# Soft-reset level in steady frames

**Student:** The reset transistor of a three-transistor pixel has the same gate voltage and the same pulse length in every frame. Why should the level after reset depend on the signal?

**Lecturer:** Because the pulse ends while the node is still rising. Let $V$ be the potential of the sense node relative to the grounded transistor body. The node is the source of an n-channel reset transistor. Reset raises $V$, and collected electrons lower it. I use these premises:

1. During the pulse, of length $t_r$, the gate voltage is constant and the transistor is in weak inversion. Its channel charge is too small to affect the surface potential $\psi$, which is uniform along the channel and set by gate and body alone.
2. The drain voltage is so high that the electron density at the drain end of the channel can be set to zero.
3. The node capacitance $C$ is constant.
4. Between resets the node falls by $S>0$, whatever its starting level. Discharge during the pulse is set to zero.
5. The gate edges leave no net voltage step on the node, and noise is left out.

**Student:** Weak inversion has a slope factor $n$. Shouldn't the current vary as $e^{-V/(nU_T)}$?

**Lecturer:** Follow the electrons. With $U_T=kT/q$, Boltzmann statistics make the density at the source end proportional to $e^{(\psi-V)/U_T}$. Since $\psi$ is uniform, the current is pure diffusion, proportional to the density at the source end minus that at the drain end. The second is zero by premise 2. Hence

$$I=I_s\,e^{-V/U_T},$$

where $I_s$ contains $\psi$ and is constant during the pulse. The slope factor describes how $\psi$ follows the gate voltage, and the gate voltage is fixed here. The source potential therefore enters with $U_T$ itself.

## One reset pulse

**Student:** Then the node charges according to $C\,dV/dt=I_s e^{-V/U_T}$.

**Lecturer:** Yes. Separate the variables and integrate from the level $V_a$ before the pulse to the level $V_b$ after it:

$$\int_{V_a}^{V_b}e^{V/U_T}\,dV=\frac{I_s}{C}\int_0^{t_r}dt .$$

The left side is $U_T\left(e^{V_b/U_T}-e^{V_a/U_T}\right)$. Dividing by $U_T$ gives

$$e^{V_b/U_T}=e^{V_a/U_T}+A,\qquad A=\frac{I_s t_r}{C\,U_T}.$$

So a pulse adds the same amount $A$ to $e^{V/U_T}$, whatever the starting level.

**Student:** And the large-signal value?

**Lecturer:** Let the starting level go far down, $V_a\to-\infty$. The first term vanishes, and the final level tends to

$$V_\infty=U_T\ln A .$$

**Student:** What if a strongly discharged node takes the transistor out of weak inversion? Then premise 1 fails.

**Lecturer:** That is why I define $V_\infty$ as the limit of the exponential law. It is a reference level of this model, and every statement about a large signal below refers to that limit.

## Steady frames

**Student:** Now repeat the pulse frame after frame.

**Lecturer:** Let $V_k$ be the level after reset number $k$. The next pulse starts from $V_k-S$, so

$$e^{V_{k+1}/U_T}=e^{(V_k-S)/U_T}+A .$$

Divide by $A=e^{V_\infty/U_T}$ and define $y_k=e^{(V_k-V_\infty)/U_T}$ and $s=S/U_T$:

$$y_{k+1}=e^{-s}y_k+1 .$$

In steady frames $y_{k+1}=y_k=y_*$. This gives $y_*(1-e^{-s})=1$, or

$$y_*=\frac{1}{1-e^{-s}} .$$

Take the logarithm and multiply by $U_T$. The steady reset level $V_*$ satisfies

$$\boxed{\,\Delta\equiv V_*-V_\infty=-U_T\ln\!\left(1-e^{-S/U_T}\right)\,}$$

Because $0<1-e^{-S/U_T}<1$, the shift $\Delta$ is positive.

**Student:** You assumed that a steady state exists. Does the pixel get there?

**Lecturer:** Subtract $y_*=e^{-s}y_*+1$ from the recurrence:

$$y_{k+1}-y_*=e^{-s}(y_k-y_*),\qquad\text{so}\qquad y_k-y_*=e^{-ks}(y_0-y_*).$$

For $S>0$ the factor $e^{-s}$ is below one, so the deviation dies out from any starting level.

**Student:** But put $S=0$ into your formula and it diverges. How can that be a level?

**Lecturer:** It isn't one. With $S=0$ the recurrence reads $y_{k+1}=y_k+1$, which has no fixed point. Starting from $y_0=1$, we get $V_k=V_\infty+U_T\ln(k+1)$: the node climbs logarithmically without settling. The boxed result requires $S>0$.

For small $s$ we have $(1-e^{-s})/s\to1$, so $\Delta$ approaches $U_T\ln(U_T/S)$. In that limit, dividing the discharge by $e$ raises the reset level by $U_T$.

The approach of $\Delta$ to $U_T\ln(U_T/S)$ at small $S$ is plotted here for a temperature of 300 K, with $S$ on a logarithmic axis. Well below $S=U_T$ the full result merges with the straight line of the limit. Above $U_T$ the shift dies out towards zero, while the limiting expression turns negative and no longer applies.

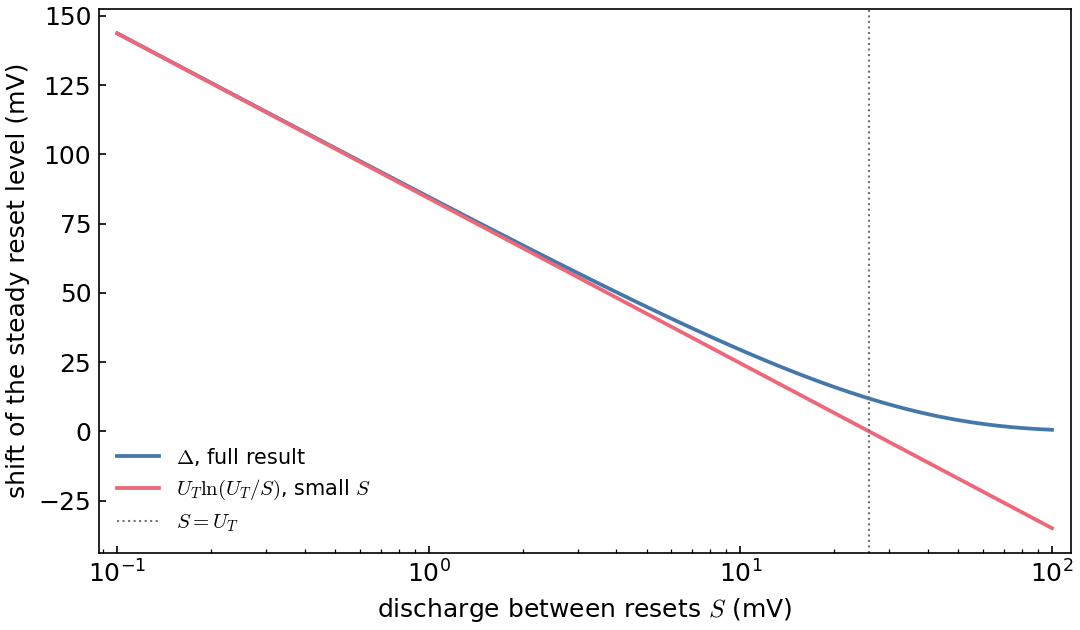

## Nonlinearity and lag

**Student:** If the pixel subtracts the reset level from the signal level, shouldn't the shift cancel? Where is the nonlinearity?

**Lecturer:** It depends on the readout. Suppose first that the level at the end of integration, $V_*-S$, is compared with a fixed reference. Choosing $V_\infty$ as the reference, the reading is

$$W=V_\infty-(V_*-S)=S-\Delta=U_T\ln\!\left(e^{S/U_T}-1\right).$$

Its slope is

$$\frac{dW}{dS}=\frac{1}{1-e^{-S/U_T}} .$$

The slope tends to one for large $S$ and grows without bound as $S\to0$. That is the low-light nonlinearity. Another fixed reference adds a constant to $W$ and leaves the slope unchanged.

**Student:** And with two samples, one before the reset and one after it?

**Lecturer:** Then the reading in frame $k+1$ is

$$D_{k+1}=V_{k+1}-(V_k-S)=S+(V_{k+1}-V_k).$$

In steady frames the bracket is zero and the reading is $S$, so the steady nonlinearity cancels, as you suspected. While the reset level is still moving, the bracket is not zero, and the reading carries a memory of earlier frames. That is lag.

**Student:** Show me a dark frame straight after a bright one.

**Lecturer:** Take the bright frame in the large-signal limit, so that its reset ends at $V_\infty$ and $y_0=1$. The first dark frame gives $y_1=1+e^{-s}$, and

$$D_1=S+U_T\ln(1+e^{-s})=U_T\ln(1+e^{s}).$$

For later dark frames, insert $y_0=1$ into the solution of the recurrence. Since $1-y_*=-e^{-s}y_*$,

$$y_k=y_*\left(1-e^{-(k+1)s}\right).$$

The distance still to climb is therefore

$$V_*-V_k=-U_T\ln\!\left(1-e^{-(k+1)s}\right).$$

## Dark frames in numbers

**Student:** Let me try dark frames in which dark current discharges the node by $S=$ 0.5 mV between resets. I take a temperature of 300 K.

**Lecturer:** Start with the thermal voltage.

**Student:** $U_T=kT/q=$ 25.85 mV, so $s=S/U_T=$ 0.01934. The steady shift $\Delta=-U_T\ln(1-e^{-s})$ is 102.2 mV. That is larger than the discharge that controls it! Does the transistor have to supply all of it in each pulse?

**Lecturer:** No. In steady frames each pulse restores just the $S$ that was lost. The shift $\Delta$ was built up over earlier frames. What does a fixed reference at $V_\infty$ give?

**Student:** $W=S-\Delta=$ −101.7 mV, with a slope $dW/dS=$ 52.2. The negative sign says that the node, even after its discharge, lies above $V_\infty$.

**Lecturer:** And the lag after a bright frame, with two samples?

**Student:** The first dark frame reads $D_1=$ 18.2 mV, although the discharge is 0.5 mV. The deviation $y_k-y_*$ falls by a factor $e$ in $1/s=$ 51.7 frames. After 100 dark frames the reset level is still 3.95 mV below its steady value.

**Lecturer:** So the two effects have one origin. Each pulse adds a fixed amount to $e^{V/U_T}$, and a small discharge removes a small fraction, $1-e^{-s}$, of what is there. The balance then lies at a high level, and it is reached slowly.